# Gibbs–Thomson relation for a curved step

## Model and conventions

A vacancy island (a pit one layer deep) lies in a model fcc (001) metal surface at 350 K. We want the adatom density $c$ in equilibrium with its edge, relative to the density $c_0$ beside a straight step.

- $K$ is the step curvature, positive where the upper terrace bulges outward. A pit edge with radius of curvature $r$ has $K=-1/r$.
- $\theta$ is the angle of the step normal from the normal to a close-packed row.
- The step free energy per length is $\beta(\theta)=\beta_0(1-\varepsilon\cos4\theta)$, with assumed $\beta_0=$ 0.5 eV/nm and $\varepsilon=$ 0.04.
- The area per atom is an assumed $\Omega=$ 0.065 nm².
- Adatoms are dilute and ideal.

The pit has the shape of least edge free energy at fixed area. By Wulff's theorem, its tangent lines lie at distance $h(\theta)=d\,\beta(\theta)/\beta(0)$ from the centre, where $d=$ 5 nm is the distance to the middle of a side. Hence

$$r(\theta)=h+h''=d\,\frac{1+15\varepsilon\cos4\theta}{1-\varepsilon}.$$

This gives $r=$ 8.33 nm at the middle of a side ($\theta=0$) and 2.08 nm at a rounded corner ($\theta=\pi/4$).

## Wrong attempt

**This derivation is wrong.** A circular adatom island with constant $\beta$ has $F=2\pi R\beta$ and $A=\pi R^2$, so $dF/dA=\beta/R$. Replace $1/R$ by the local curvature and $\beta$ by its local value:

$$\mu-\mu_0=\Omega\,\beta(\theta)\,K \qquad\text{(W)}$$

With $\mu-\mu_0=kT\ln(c/c_0)$, the middle of a side gives $c/c_0=$ 0.883.

## Symptom

At a corner, the same formula gives $c/c_0=$ 0.584. Adatoms would then flow from side to corner. But the pit already has its least edge free energy at fixed area, so moving an atom along the edge costs nothing to first order. Both places must have the same $\mu$, and so the same $c$.

## Faulty line

Line (W) is at fault. Displacing part of a curved edge changes its length and also rotates its segments. When $\beta$ depends on $\theta$, the rotation changes the free energy too, and (W) omits this.

## Mended derivation

Let the step be $y(x)$, with the upper terrace at smaller $y$ and $\tan\theta=y'$. Then

$$F=\int f(y')\,dx,\qquad f(p)=\beta(\arctan p)\sqrt{1+p^2}.$$

Differentiating twice gives

$$f''(p)=\frac{B}{(1+p^2)^{3/2}},\qquad B=\beta+\frac{d^2\beta}{d\theta^2},$$

where $B$ is the step stiffness. For a displacement $\delta y$ that vanishes at the ends, integration by parts gives

$$\delta F=-\int f''(y')\,y''\,\delta y\,dx=\int BK\,\delta y\,dx,\qquad K=-\frac{y''}{(1+y'^2)^{3/2}}.$$

An attached atom adds the area $\Omega$, so $\mu-\mu_0=\Omega BK$ and

$$\boxed{c=c_0\exp\!\left(\frac{\Omega BK}{kT}\right)}$$

If $\beta$ is constant, $B=\beta$, and the exponent is $+\Omega\beta/(RkT)$ for a circular adatom island and $-\Omega\beta/(RkT)$ for a circular pit.

In the model, $B=\beta_0(1+15\varepsilon\cos4\theta)$, so $B/r=\beta(0)/d$ all along the edge. The symptom is gone:

$$\frac{c}{c_0}=\exp\!\left(-\frac{\Omega\beta(0)}{d\,kT}\right),$$

which equals 0.813 at side and corner alike.

$\theta$ runs from the middle of one side, round a corner, to the middle of the next in the plot of $c/c_0$, with $T=$ 350 K, $d=$ 5 nm and the assumed $\beta_0$, $\varepsilon$ and $\Omega$ held fixed. The density from (W) dips steeply at the corner, while the correct one is the same all along the edge. The two agree only where $\cos4\theta=0$, because there $B=\beta$.

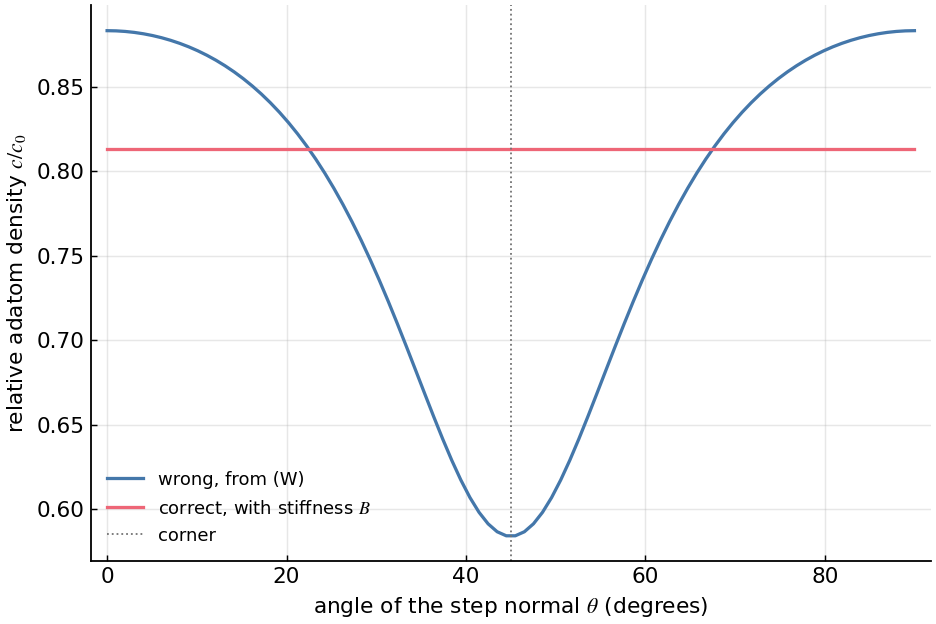

## Size of the error

The slip multiplies the exponent by $\beta/B$.

| Place | $\beta/B$ | Wrong $c/c_0$ | Correct $c/c_0$ | Error in $c$ |
|---|---|---|---|---|
| Side | 0.600 | 0.883 | 0.813 | 8.63 % |
| Corner | 2.60 | 0.584 | 0.813 | −28.2 % |

These values belong to the model with its assumed parameters.